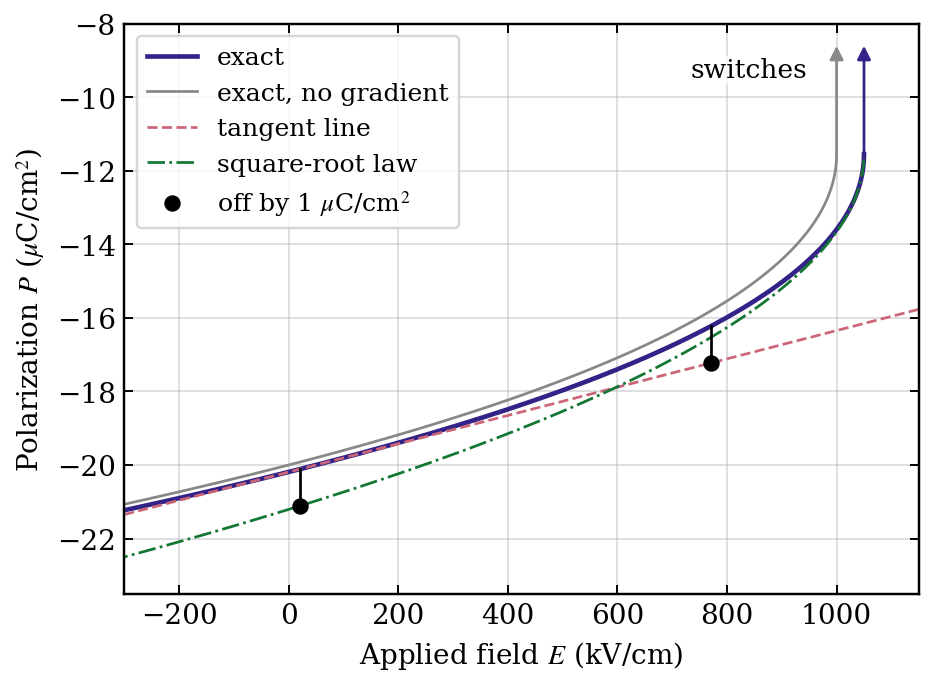

Follow a ferroelectric film, 10 nm thick, as a rising field tries to reverse its polarization. The film starts with its polarization $P$ pointing down towards the substrate, which we count as negative. The applied field $E$ points up. The dark blue curve is its path in a mean-field (Landau) model, with polarization and switching field typical of hafnium zirconium oxide.

Start at $E=0$ and move right. At first the film behaves like an ordinary dielectric: its polarization follows the dashed tangent line, changing by about $0.4\ \mu\mathrm{C/cm^2}$ for every 100 kV/cm. At that rate, removing all 20 $\mu\mathrm{C/cm^2}$ would take roughly 5000 kV/cm. The film gives way at about a fifth of that field. Read the polarization at the foot of the blue arrow: more than half of the starting value is still there. The film does not pass gradually through zero. Its downward state ceases to exist, and it jumps to an upward polarization far above the frame.

What happens to the film just before the jump? The downward state sits in a valley of the energy. The field makes the valley shallower until, at the switching field $E_s$, it merges with the neighbouring hilltop and the restoring force for small changes of $P$ disappears. Seen as a function of $P$, the field needed to hold the film in equilibrium has a maximum there. Near a maximum, a smooth curve is a parabola, so

$$
E_s-E\propto (P-P_f)^2,\qquad\text{or}\qquad P_f-P\propto\sqrt{E_s-E},
$$

where $P_f$ is the polarization at the foot of the arrow. This is the green curve.

Test it on the blue one. At 1000 kV/cm the film is 50 kV/cm short of switching, and $P$ lies about $2\ \mu\mathrm{C/cm^2}$ below $P_f$. At 850 kV/cm the remaining field is four times as large, so the distance should double. The blue curve agrees to within reading accuracy.

The slope of the square root tells us how the film responds on the way:

$$
\frac{dP}{dE}\propto\frac{1}{\sqrt{E_s-E}} .
$$

Each time the remaining field falls to a quarter, the film becomes twice as responsive. This growing response is called **softening**, and it makes the film a sensitive detector of small fields.

The grey curve shows this directly. It belongs to the same film without a strain gradient. In the blue film, the in-plane strain fades from the substrate to the top surface, and this gradient acts on the polarization like an extra field of 50 kV/cm pointing down. (The strength of this coupling is chosen for illustration, not measured.) The applied field must first cancel it, so the blue curve is the grey one moved to the right by 50 kV/cm, the same distance at every height.

Now compare the curves vertically. At $E=0$ they are about $0.2\ \mu\mathrm{C/cm^2}$ apart. Then go to 1000 kV/cm and measure from the foot of the grey arrow straight down to the blue curve. The gap has grown about tenfold, although the internal field has not changed. What has changed is the softness of the film on which it acts.

The model film switches everywhere at once. Real films usually reverse through domains, at lower fields, and so leave this path before its steepest part. The square root itself is more general: it appears wherever a stable state ends by merging with an unstable one, provided that the maximum is an ordinary parabolic one.